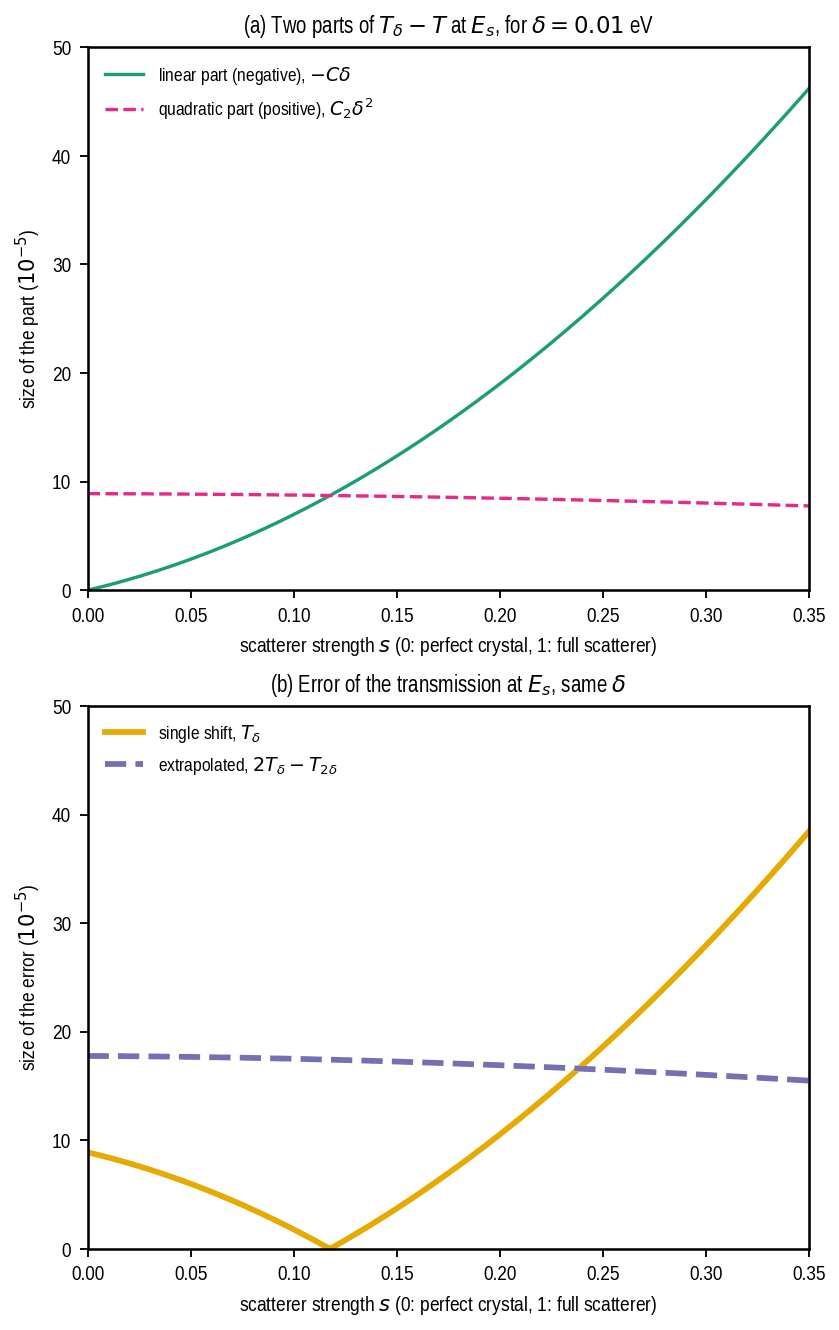

**Panel (a), left edge.** The model is a tight-binding lead on each side of a small scatterer. Each lead has one open channel and a gapped chain whose end state sits at $E_s$, where the lead self-energy diverges. Replacing $E$ by $E+i\delta$ in the leads alone makes the calculation finite and changes the transmission from its exact value $T$ to $T_\delta$. At $s=0$ the unshifted open channel reflects nothing. The shift gives it a reflection amplitude of order $\delta$, which costs transmission only in order $\delta^2$. False transmission through the gapped chain is also of order $\delta^2$, so the teal curve starts from zero. Magenta shows the net of the two: the false gain outweighs the reflection loss.

**Panel (b), left edge.** Here are two ways to estimate $T$. The single shift takes $T_\delta$ as it stands. The extrapolation $2T_\delta-T_{2\delta}$ costs a second run and cancels the linear part, but the quadratic part goes from $q=C_2\delta^2$ to $2q-4q=-2q$. With no linear part to cancel, the second run buys only the doubling: compare the heights of the two curves on this axis. For the perfect crystal, the cheaper option is the better one.

**Panel (b), the yellow cusp.** Look straight up to panel (a) at the same $s$. The negative linear part and the positive quadratic part have equal size there, so the single shift is almost exact. This optimum belongs to one value of $\delta$. Halve $\delta$, and teal shrinks by 2 but magenta by 4; the cusp then moves to where the teal curve, as drawn, is half as high as the magenta one. Find that place: it lies near $s=0.07$.

**Panel (b), where yellow meets blue.** From here to the right edge, extrapolation wins. The meeting point can be predicted from panel (a). Right of the cusp the single-shift error has size $|C|\delta-q$, and the extrapolated one has size $2q$. They are equal when

$$|C|\delta=3q .$$

Go up to panel (a) and check that teal stands three times as high as magenta at this $s$.

**The same crossing, read as a warning.** Both errors are negative here, so equal size means equal value: $2T_\delta-T_{2\delta}=T_\delta$, and therefore $T_{2\delta}=T_\delta$. Doubling the shift changes nothing, and a convergence test based on these two runs reports zero error. The height of the crossing shows the error that both results still carry. At the cusp the test fails the other way: the two runs differ by about $2q$, although $T_\delta$ is nearly perfect.

A third run at $\delta/2$ exposes the false agreement. To second order, at the crossing,

$$T_\delta-T_{\delta/2}=-\tfrac12(3q)+\tfrac34q=-\tfrac34q .$$

With $q\approx8\times10^{-5}$ from the magenta curve, that is a change of about $-6\times10^{-5}$, where the first pair showed none.

**Panel (a), $s=0.20$.** At this strength the single shift is still the better choice, but a smaller $\delta$ reverses the verdict. Teal reads about 19 and magenta about 8.5, in units of $10^{-5}$. At $\delta=0.005$ eV they become about 9.5 and 2.1. The single shift then misses by about 7.4, the extrapolation by about 4.2. Both improve, but the extrapolation improves faster.

**Panel (b), right edge.** The linear part now dominates, and removing it is worth the second run. The blue curve even falls slightly towards this edge, because it follows twice the magenta curve and never sees the teal one. For a scatterer of this strength, use the extrapolation; for a perfect crystal, keep the single shift. In between, the choice depends on $|C|\delta/q$, which grows as $1/\delta$: at fixed nonzero $C$, a small enough shift always favours extrapolation, as long as rounding errors stay negligible.